# Edge exponents of Mahan, Nozières and De Dominicis

## 1. Result

A core hole appears suddenly in a metal at zero temperature. Channel $l$ scatters from it with phase shift $\delta_l$ at the Fermi level; $\delta_l>0$ means attraction. Let $\omega_0$ be the threshold.

- Core photoemission: $P(\omega)\propto(\omega-\omega_0)^{\alpha-1}$, with $\alpha=\sum_l 2(2l+1)(\delta_l/\pi)^2$.
- Absorption into channel $l$: $I_l(\omega)\propto(\omega-\omega_0)^{-\alpha_l}$, with $\alpha_l=2\delta_l/\pi-\alpha$.
- Friedel rule: $\sum_l 2(2l+1)\,\delta_l/\pi=1$.

In absorption $\hbar\omega$ is the photon energy. In photoemission $\hbar\omega$ is the photon energy minus the energy of the outgoing electron, that is, the energy left in the metal. Below, $\varepsilon=\hbar(\omega-\omega_0)\ge 0$.

## 2. Premises

1. The hole is static, lives forever and has no internal dynamics. Its potential is spherical and independent of spin.
2. Conduction electrons are independent. Channels $j=(l,m,\sigma)$ decouple, and $2(2l+1)$ of them share one $l$. Write $\theta_j=\delta_l/\pi$.
3. The dispersion is linear with Fermi velocity $v$, and the filled sea has no bottom. The phase shifts do not depend on energy.
4. In photoemission the outgoing electron does not interact with the metal. In absorption the electron enters the conduction band at the hole, with an energy-independent matrix element.
5. The metal screens the unit charge of the hole completely.

**Unfolding.** A radial wave in channel $l$ has an incoming and an outgoing part. Put the incoming part on $x=-r<0$ and the outgoing part on $x=r>0$. This gives one right-moving particle per channel, with

$$h=-i\hbar v\,\partial_x-U(x).$$

Its solution at energy $\hbar vk$ is $\exp\{i[kx+\frac{1}{\hbar v}\int^xU\,dx']\}$, as insertion shows. Passage through the potential adds the phase $\frac1{\hbar v}\int U\,dx$. The radial wave $\sin(kr-l\pi/2+\delta_l)$ has an outgoing part shifted by $2\delta_l$ relative to its incoming part. Hence

$$\int U\,dx=2\hbar v\,\delta_l .$$

**Ring.** Close the line to a ring of length $L$. Periodicity requires $kL+2\delta_l=2\pi n$, so the levels are

$$\epsilon_n=\Delta\,(n-\theta_j),\qquad \Delta=\frac{2\pi\hbar v}{L},\quad n\ \text{integer}.$$

The hole lowers each level by $\theta_j\Delta$.

**Friedel rule.** Hold the chemical potential $\mu$ fixed and switch the potential on. Averaged over the position of $\mu$ within one level spacing, the number of levels in channel $j$ that cross $\mu$ from above is

$$\int_0^1\big(\lfloor y+\theta_j\rfloor-\lfloor y\rfloor\big)\,dy=\theta_j .$$

This is the charge, in electrons, gathered around the hole by channel $j$. By premise 5 the sum is one: $\sum_j\theta_j=1$. Grouping equal $l$ gives the rule of Section 1.

## 3. Density operators

Take one channel and drop $j$. Let $c_k^\dagger$ create an electron in level $k\Delta$ of the ring without the hole. The sea $|F\rangle$ has all $k\le0$ filled. Measure energy from the sea:

$$H_0=\Delta\sum_k k:\!c_k^\dagger c_k\!:,\qquad H_0|F\rangle=0 .$$

For $n\ge1$ define

$$b_n=\frac1{\sqrt n}\sum_k c_k^\dagger c_{k+n}.$$

**Step 1: $b_n|F\rangle=0$.** Each term moves an electron down by $n$ levels. In the sea, either the starting level is empty or the target is filled.

**Step 2: $[b_n,b_m^\dagger]=\delta_{nm}$.** The rule $[c_a^\dagger c_b,c_c^\dagger c_d]=\delta_{bc}c_a^\dagger c_d-\delta_{ad}c_c^\dagger c_b$ gives

$$\sqrt{nm}\,[b_n,b_m^\dagger]=\sum_k\big(c_k^\dagger c_{k+n-m}-c_{k+m}^\dagger c_{k+n}\big).$$

For $n\neq m$ a shift of $k$ cancels the two sums; on states with finitely many excitations each sum is finite. For $n=m$ the summand is $n_k-n_{k+n}$. Deep levels are filled and high ones empty, so the sum telescopes to $n$.

**Step 3: $[H_0,b_n^\dagger]=n\Delta\,b_n^\dagger$.** The operator $b_n^\dagger$ raises one electron by $n$ levels.

**Potential.** Choose an even $U$ with Fourier coefficients

$$\int U(x)\cos\frac{2\pi nx}{L}\,dx=2\hbar v\,\delta\, r^n,\qquad r=e^{-\Delta/2\varepsilon_c},\quad 0<r<1 .$$

The corresponding function is

$$U(x)=\frac{2\hbar v\,\delta}{L}\,\frac{1-r^2}{1-2r\cos(2\pi x/L)+r^2}.$$

The energy $\varepsilon_c$ sets the inverse range of the potential and stays fixed as $L$ grows. The density is

$$:\!\psi^\dagger\psi\!:(x)=\frac1L\Big[N+\sum_{n\ge1}\sqrt n\,\big(b_ne^{2\pi inx/L}+\text{h.c.}\big)\Big],$$

where $N$ counts electrons relative to the sea. With $2\hbar v\delta/L=\theta\Delta$, and up to a constant that moves the threshold alone,

$$H_1=H_0-\theta\Delta\Big[N+\sum_{n\ge1}\sqrt n\,r^n(b_n+b_n^\dagger)\Big].$$

**Displacement.** Let $W=\exp\sum_n a_n(b_n^\dagger-b_n)$ with real $a_n$. The double commutator is a number, so the expansion ends there:

$$W^\dagger H_0W=H_0+\sum_n n\Delta\,a_n(b_n+b_n^\dagger)+\sum_n n\Delta\,a_n^2 .$$

The linear terms match those of $H_1$ for

$$a_n=-\frac{\theta\,r^n}{\sqrt n}.$$

Then

$$H_1=W^\dagger H_0W-\theta\Delta N-\theta^2\Delta\sum_{n\ge1}r^{2n}.$$

The last sum is finite because $r<1$. At fixed $N$, the spectrum of $H_1$ is that of $H_0$ plus a constant. The lowest energies of $H_0$ are $0$ for $N=0$ and $\Delta$ for $N=1$.

## 4. Photoemission

Let $E_0$ be the lowest energy of $H_1$ at $N=0$. The sudden approximation gives

$$P(\varepsilon)=\sum_f|\langle f|F\rangle|^2\,\delta(\varepsilon-E_f+E_0),$$

with $|f\rangle$ the eigenstates of $H_1$. Its Laplace transform needs no sum over final states:

$$G(s)=\int_0^\infty P(\varepsilon)e^{-s\varepsilon}d\varepsilon=\langle F|e^{-s(H_1-E_0)}|F\rangle=\langle F|W^\dagger e^{-sH_0}W|F\rangle .$$

Set $z=e^{-s\Delta}$. Two facts suffice.

- Splitting the exponential and using $b_n|F\rangle=0$ gives $W|F\rangle=e^{-\frac12\sum a_n^2}\,e^{\sum a_nb_n^\dagger}|F\rangle$.
- Step 3 gives $e^{-sH_0}b_n^\dagger e^{sH_0}=z^nb_n^\dagger$.

Thus

$$G(s)=e^{-\sum a_n^2}\langle F|e^{\sum a_nb_n}e^{\sum a_nz^nb_n^\dagger}|F\rangle=\exp\Big[-\sum_{n\ge1}a_n^2(1-z^n)\Big].$$

Insert $a_n^2=\theta^2r^{2n}/n$ and use, for $0<y<1$,

$$\sum_{n\ge1}\frac{y^n}{n}(1-z^n)=\ln\frac{1-yz}{1-y}.$$

With $q=r^2=e^{-\Delta/\varepsilon_c}$, one channel contributes $[(1-q)/(1-qz)]^{\theta^2}$. Channels are independent, so their factors multiply and the exponents add:

$$G(s)=\Big(\frac{1-q}{1-qz}\Big)^{\alpha},\qquad \alpha=\sum_j\theta_j^2=\sum_l2(2l+1)\Big(\frac{\delta_l}{\pi}\Big)^2 .$$

**Large ring.** As $L\to\infty$, $\Delta\to0$, so $1-q\to\Delta/\varepsilon_c$ and $1-qz\to\Delta(s+1/\varepsilon_c)$ to leading order. Therefore

$$G(s)\to(1+s\varepsilon_c)^{-\alpha}.$$

For $\alpha>0$ the Gamma integral inverts this:

$$\boxed{P(\varepsilon)=\frac{\varepsilon^{\alpha-1}e^{-\varepsilon/\varepsilon_c}}{\Gamma(\alpha)\,\varepsilon_c^{\alpha}}}$$

Uniqueness of the Laplace transform completes the step. At the edge the exponential tends to one, leaving $P\propto\varepsilon^{\alpha-1}$.

**Orthogonality.** On a finite ring, $s\to\infty$ leaves the weight of the lowest final state:

$$|\langle F'|F\rangle|^2=(1-q)^\alpha\to(\Delta/\varepsilon_c)^\alpha .$$

It vanishes as $L\to\infty$ if $\alpha>0$. The same exponent governs the overlap of the two ground states and the photoemission edge.

## 5. Absorption

The electron enters channel $a$, which has angular momentum $l$. The transition operator is $\psi^\dagger(0)$ of that channel, with

$$\psi^\dagger(0)=L^{-1/2}\sum_pc_p^\dagger .$$

Let $E_a$ be the lowest energy of $H_1$ with one added electron in $a$. The intensity, up to the constant matrix element, has the transform

$$G_a(s)=\int_0^\infty I_a(\varepsilon)e^{-s\varepsilon}d\varepsilon=\langle F|\psi(0)\,e^{-s(H_1-E_a)}\,\psi^\dagger(0)|F\rangle .$$

**Factor of channel $a$.** Since $N=1$ after the transition, the constants in $H_1$ and $E_a$ leave

$$g_a=\langle F|\psi(0)\,W^\dagger e^{-s(H_0-\Delta)}W\,\psi^\dagger(0)|F\rangle .$$

The basic commutators are $[\sqrt n\,b_n,c_p^\dagger]=c_{p-n}^\dagger$ and $[\sqrt n\,b_n^\dagger,c_p^\dagger]=c_{p+n}^\dagger$. Summation over $p$ gives

$$[b_n,\psi^\dagger(0)]=[b_n^\dagger,\psi^\dagger(0)]=\frac{\psi^\dagger(0)}{\sqrt n}.$$

Hence $b_n^\dagger-b_n$ commutes with $\psi^\dagger(0)$, and so does $W$. The adjoint relations hold for $\psi(0)$ with a minus sign, so $W$ commutes with $\psi(0)$ too.

Define the evolved field

$$\Psi_z^\dagger=e^{-sH_0}\psi^\dagger(0)e^{sH_0}=L^{-1/2}\sum_pz^pc_p^\dagger .$$

Its commutators follow by relabelling $p$:

$$[b_n,\Psi_z^\dagger]=\frac{z^n}{\sqrt n}\Psi_z^\dagger,\qquad[b_n^\dagger,\Psi_z^\dagger]=\frac{z^{-n}}{\sqrt n}\Psi_z^\dagger .$$

Moving $W$ onto the sea and evolving to the right gives

$$g_a=z^{-1}e^{-\sum a_n^2}\langle F|e^{\sum a_nb_n}\,\psi(0)\,\Psi_z^\dagger\,e^{\sum a_nz^nb_n^\dagger}|F\rangle .$$

Now move the two exponentials outward until they act on the sea as unity. For each $n$ the factors are:

| Exponential | Passes | Factor |
|---|---|---|
| $e^{a_nb_n}$, to the right | $\psi(0)$ | $e^{-a_n/\sqrt n}$ |
| | $\Psi_z^\dagger$ | $e^{a_nz^n/\sqrt n}$ |
| | $e^{a_nz^nb_n^\dagger}$ | $e^{a_n^2z^n}$ |
| $e^{a_nz^nb_n^\dagger}$, to the left | $\Psi_z^\dagger$ | $e^{-a_n/\sqrt n}$ |
| | $\psi(0)$ | $e^{a_nz^n/\sqrt n}$ |

What remains is the free propagator. Levels $p\le0$ are filled, so

$$z^{-1}\langle F|\psi(0)\Psi_z^\dagger|F\rangle=\frac1L\sum_{p\ge1}z^{p-1}=\frac1{L(1-z)}.$$

Collecting the factors,

$$g_a=\frac1{L(1-z)}\exp\Big[-\sum_{n\ge1}(1-z^n)\Big(a_n^2+\frac{2a_n}{\sqrt n}\Big)\Big].$$

With $a_n=-\theta_ar^n/\sqrt n$ the bracket is $(\theta_a^2r^{2n}-2\theta_ar^n)/n$. The logarithmic sum of Section 4 gives

$$g_a=\frac1{L(1-z)}\Big(\frac{1-rz}{1-r}\Big)^{2\theta_a}\Big(\frac{1-q}{1-qz}\Big)^{\theta_a^2}.$$

**All channels.** Each channel $j\ne a$ gives its photoemission factor. The exponents $\theta_j^2$ again add to $\alpha$:

$$G_a(s)=\frac1{L(1-z)}\Big(\frac{1-rz}{1-r}\Big)^{2\theta_a}\Big(\frac{1-q}{1-qz}\Big)^{\alpha}.$$

**Large ring.** With $L=2\pi\hbar v/\Delta$ and $\Delta\to0$,

$$G_a(s)\to\frac1{2\pi\hbar v}\,\frac{(1+2s\varepsilon_c)^{2\theta_a}}{s\,(1+s\varepsilon_c)^{\alpha}}.$$

**Edge.** Small $\varepsilon$ corresponds to large $s$. Set

$$\gamma=1-2\theta_a+\alpha .$$

This is positive unless $\theta_a=1$ and all other phase shifts vanish, because $\gamma=(1-\theta_a)^2+\sum_{j\ne a}\theta_j^2$. Channel $a$ shares its phase shift with the opposite spin, so $\gamma>0$. For $s\varepsilon_c>1$ the binomial series converge:

$$G_a=\frac{2^{2\theta_a}\varepsilon_c}{2\pi\hbar v}\,(s\varepsilon_c)^{-\gamma}\Big[1+\frac{\theta_a-\alpha}{s\varepsilon_c}+\dots\Big].$$

Each power $s^{-\gamma-k}$ is the transform of $\varepsilon^{\gamma+k-1}/\Gamma(\gamma+k)$. The Gamma functions make the resulting series in $\varepsilon$ converge for every $\varepsilon$, and for large enough $s$ its transform may be taken term by term. Uniqueness of the transform then gives

$$\boxed{I_a(\varepsilon)=\frac{2^{2\theta_a}}{2\pi\hbar v\,\Gamma(\gamma)}\Big(\frac{\varepsilon}{\varepsilon_c}\Big)^{\gamma-1}\Big[1+\frac{\theta_a-\alpha}{\gamma}\,\frac{\varepsilon}{\varepsilon_c}+\dots\Big]}$$

The edge exponent is

$$\gamma-1=\alpha-\frac{2\delta_l}\pi=-\alpha_l .$$

A transition operator that sums over $m$ and $\sigma$ leads to final states with the extra electron in different channels. These states are orthogonal, since the number of electrons in each channel is conserved. Their intensities add without cross terms, and each has the exponent $-\alpha_l$.

## 6. Consequences

**Two competing terms.** The term $2\delta_l/\pi$ enhances the edge if $\delta_l>0$; it comes from the scattering of the added electron. The term $\alpha$ suppresses the edge; it comes from the response of all channels. The intensity diverges at threshold if $\delta_l/\pi>\alpha/2$ and vanishes there if $\delta_l/\pi<\alpha/2$.

**Charge form.** The exponent can be written

$$1-\alpha_l=\sum_j(\delta_{ja}-\theta_j)^2,\qquad\sum_j(\delta_{ja}-\theta_j)=0,$$

where $\delta_{ja}$ is the Kronecker symbol and the second relation is the Friedel rule. The added electron has the same total charge as the screening cloud, but a different distribution over the channels.

**Bound on $\alpha$.** Let all phase shifts be nonnegative. Each value $\theta_j$ occurs at least twice, once per spin, so the Friedel rule requires $\theta_j\le1/2$. Then

$$\alpha=\sum_j\theta_j^2\le\frac12\sum_j\theta_j=\frac12 ,$$

and the photoemission line diverges at threshold.

**Pure $s$ screening.** Let $\delta_0$ alone be nonzero. The Friedel rule gives $\delta_0=\pi/2$. Then $\alpha=1/2$, $\alpha_0=1/2$ and $\alpha_1=-1/2$. Absorption into $s$ states diverges as $\varepsilon^{-1/2}$; absorption into $p$ states vanishes as $\varepsilon^{1/2}$.

## 7. Numerical illustration: K edge of a model metal

At a K edge the core level is $1s$. The dipole operator is a vector and the $1s$ state is spherical, so the electron enters $l=1$. The relevant exponent is $\alpha_1$.

**Parameters.** The model metal screens in the $s$ and $p$ channels alone. Its $s$ phase shift is assumed to be $\delta_0$ = 1.0 rad, and the cutoff is assumed to be $\varepsilon_c$ = 5 eV. The results belong to this model.

**Friedel rule.** From $2\delta_0/\pi+6\delta_1/\pi=1$,

$$\frac{\delta_1}\pi=\frac16\Big(1-\frac{2\delta_0}\pi\Big).$$

This gives $\delta_0/\pi$ = 0.318 and $\delta_1/\pi$ = 0.0606, or $\delta_1$ = 0.190 rad.

**Exponents.**

| Quantity | Formula | Value |
|---|---|---|
| $\alpha$ | $2(\delta_0/\pi)^2+6(\delta_1/\pi)^2$ | 0.225 |
| Photoemission exponent | $\alpha-1$ | −0.775 |
| $\alpha_1$ | $2\delta_1/\pi-\alpha$ | −0.104 |
| K absorption exponent | $-\alpha_1$ | 0.104 |

The photoemission line diverges at threshold. Since $\alpha_1<0$, the K absorption starts from zero: the response of all channels outweighs the attraction in the $p$ channel.

The plot below shows $\alpha_0$ and $\alpha_1$ against $\delta_0$ for screening in the $s$ and $p$ channels alone, with $\delta_1$ set by the Friedel rule. As $\delta_0$ grows, $\alpha_1$ falls and changes sign at $\delta_0$ = 0.785 rad: the K absorption diverges at threshold below this value and vanishes there above it. Absorption into $s$ states shows the opposite trend, with $\alpha_0$ rising throughout.

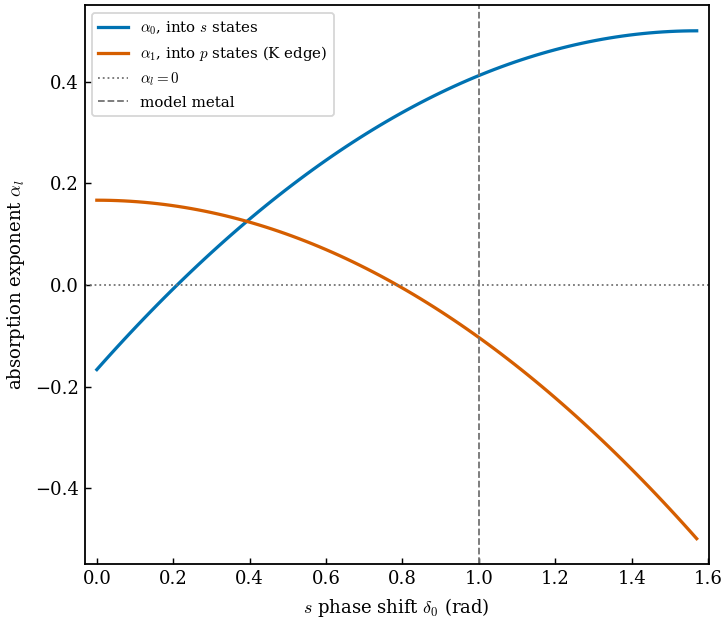

**Intensity ratio.** Compare energies $\varepsilon_1$ = 10 meV and $\varepsilon_2$ = 100 meV above threshold. The leading edge law gives

$$\frac{I_1(\varepsilon_2)}{I_1(\varepsilon_1)}=\Big(\frac{\varepsilon_2}{\varepsilon_1}\Big)^{-\alpha_1},$$

which equals 1.27. At $\varepsilon_2$ the first correction in the series of Section 5 changes the intensity by the relative amount −0.00297.